## Response of the ionised metal fraction to the plasma conditions

**Question.** Silver atoms enter a krypton plasma sustained by an immersed coil. They are already thermalised and diffuse across a gap $L$ to a substrate. How does the ionised fraction respond when one of the following is changed and the rest are held: electron density, gas pressure, gap, gas temperature, electron temperature, or the share of ions that reaches the substrate?

### The result to be used

Take a slab $0<x<L$ with uniform diffusion coefficient $D$ and uniform ionisation frequency $\nu$ per neutral atom. A net neutral flux $J_0$ enters at $x=0$, and the substrate absorbs every neutral, so $n(L)=0$. Ions do not recombine in the volume. In steady state the neutral density $n$ obeys

$$D\,\frac{d^2n}{dx^2}=\nu n,\qquad -D\,\frac{dn}{dx}\bigg|_{0}=J_0,\qquad n(L)=0 .$$

With $\ell=\sqrt{D/\nu}$ the solution is

$$n(x)=\frac{J_0\ell}{D}\,\frac{\sinh[(L-x)/\ell]}{\cosh(L/\ell)} .$$

The neutral flux at the substrate is $-D\,n'(L)=J_0/\cosh(L/\ell)$. The fraction of the net injected atoms that is ionised in the gap is therefore

$$P=1-\frac{1}{\cosh\Lambda},\qquad \Lambda=\frac{L}{\ell}=\sqrt q,\qquad q=\frac{\nu L^2}{D}.$$

If every ion is delivered to the substrate, $P$ is also the ionised fraction of the metal flux arriving there. This is assumed until the last change.

### How the conditions enter

Let the metal be dilute in the gas, and let collisions with gas atoms set its diffusion. For hard spheres with collision cross-section $\sigma$ and reduced mass $\mu$, the first Chapman–Enskog approximation at gas pressure $p$ and temperature $T$ is

$$D=\frac{3}{16}\sqrt{\frac{2\pi k_BT}{\mu}}\;\frac{k_BT}{p\,\sigma}.$$

For ionisation by electrons of density $n_e$ the model takes $\nu=n_ek_0\exp(-E/T_e)$, with $T_e$ in energy units. Hence

$$q\propto n_e\,p\,L^2\,T^{-3/2}\,e^{-E/T_e}.$$

### Prediction by reasoning

**Sign.** Without ionisation the density would be $J_0(L-x)/D$. The inventory per unit area would be $J_0L^2/(2D)$, and division by $J_0$ gives the mean residence time $\tau=L^2/(2D)$. Thus $q=2\nu\tau$ compares residence with ionisation. Since $1/\cosh\sqrt q$ decreases with $q$, $P$ rises whenever atoms stay longer or are ionised faster.

- More electrons raise $\nu$, so $P$ rises.
- Higher pressure lowers $D$, so atoms stay longer and $P$ rises. Equal factors in $p$ and $n_e$ have equal effects.
- A wider gap lengthens the residence as $L^2$, so $P$ rises.
- Hotter gas at fixed pressure raises $D$ as $T^{3/2}$, so $P$ falls.
- Hotter electrons raise $\nu$ through the exponential, so $P$ rises.

**Size.** Differentiation with respect to $\ln q$ gives

$$S=\frac{dP}{d\ln q}=\frac{\Lambda}{2}\,\frac{\tanh\Lambda}{\cosh\Lambda},\qquad \Delta P\approx S\,\Delta\ln q .$$

The sensitivity $S$ vanishes for $\Lambda\to0$ and for $\Lambda\to\infty$. Setting $dS/d\Lambda=0$ gives

$$\Lambda=\frac{\sinh2\Lambda}{\cosh2\Lambda-3}.$$

A positive solution needs $\cosh2\Lambda>3$. In that range the right side decreases while the left side increases, so there is one solution, $\Lambda_*=$ 1.46. It is the maximum of $S$.

### Base condition

The gas is at 4 Pa and 600 K, the gap is 100 mm, the electron density is 3 × 10¹⁶ m⁻³ and the electron temperature is 2.5 eV. The atomic masses are 107.87 amu for the metal and 83.80 amu for the gas. The model uses an assumed cross-section $\sigma=$ 0.5 nm², an assumed rate prefactor $k_0=$ 10⁻¹³ m³ s⁻¹ and an assumed activation energy $E=$ 7.5 eV. The numerical results belong to this model.

They give $D=$ 0.633 m² s⁻¹ and $\nu=$ 149 s⁻¹, hence

$q=$ 2.36, $\Lambda=$ 1.54, $P=$ 0.589, $S=$ 0.288.

Here $\Lambda>\Lambda_*$, so $S$ falls as $q$ rises. The linear estimate must therefore exceed the true gain for every change that raises $q$.

### Calculation of the finite changes

Each row starts again from the base condition. The estimate is $S\ln(q'/q)$, where $q'$ is the new value; the last two columns use the full hyperbolic result.

| Single change | $q'/q$ | Estimated $\Delta P$ | New $P$ | Calculated $\Delta P$ |
|---|---:|---:|---:|---:|
| $n_e$ to 6 × 10¹⁶ m⁻³ | 2 | 0.200 | 0.775 | 0.186 |
| $p$ to 8 Pa | 2 | 0.200 | 0.775 | 0.186 |
| $L$ to 150 mm | 2.25 | 0.234 | 0.802 | 0.214 |
| $T$ to 900 K | 0.544 | -0.175 | 0.416 | -0.172 |
| $T_e$ to 3 eV | 1.65 | 0.144 | 0.727 | 0.138 |

All signs agree with the reasoning. The first two rows coincide because each doubles $q$. Among the increases, the wider gap has the greatest effect and the hotter electrons the least, in the order of their factors $q'/q$. Each estimated gain exceeds the calculated one, as the fall of $S$ requires.

The comparison of the estimate $P+S\ln(q'/q)$ with the full hyperbolic result is plotted against the factor $q'/q$, with $P$ and $S$ in the estimate held at their values for the base condition, $q=$ 2.36. The two curves touch at $q'/q=1$, and to the right of it the estimate runs increasingly above the full result.

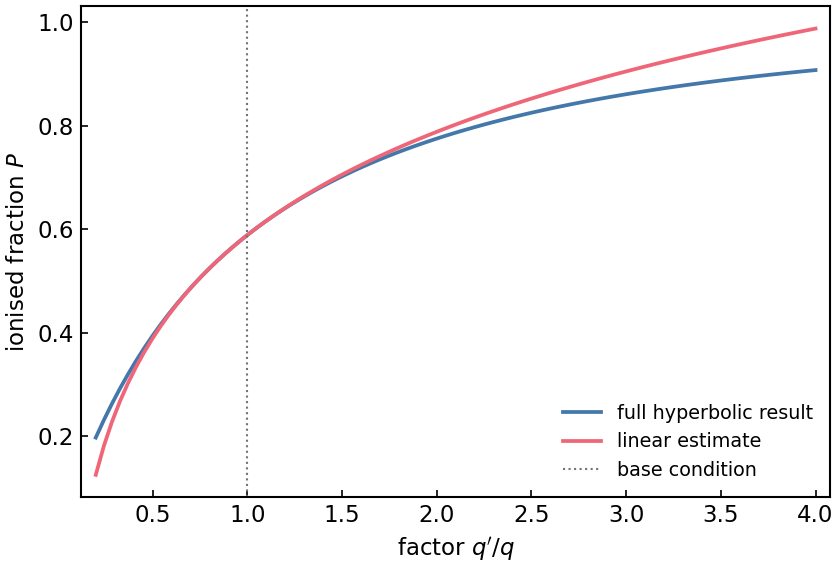

The scaling of $q$ also gives a null response: doubling $p$ while halving $n_e$ leaves $P$ unchanged, provided that $L$, $T$ and $T_e$ are held.

### A change in ion delivery

Now let a share $\beta$ of the ions reach the substrate, while the rest are lost at other surfaces. The net injected neutral flux and the plasma conditions are held. Ionisation in the gap is unaffected, so $P$ stays at its base value. The arriving flux consists of ions $\beta PJ_0$ and neutrals $(1-P)J_0$, and its ionised fraction is

$$F=\frac{\beta P}{\beta P+1-P},\qquad \frac{F}{1-F}=\beta(\cosh\Lambda-1).$$

Reasoning gives the sign and size at once: lowering $\beta$ from 1 to 0.5 multiplies the ion-to-neutral ratio by 0.5, so $F$ must fall. The calculation gives a fall from 0.589 to 0.417, a change of -0.172. The total metal flux falls as well, from $J_0$ to 0.706 $J_0$.

The two kinds of response are thus distinct. Changes in $n_e$, $p$, $L$, $T$ and $T_e$ act through $q$ on the number of atoms ionised. A change in $\beta$ acts on the number of those ions that arrive.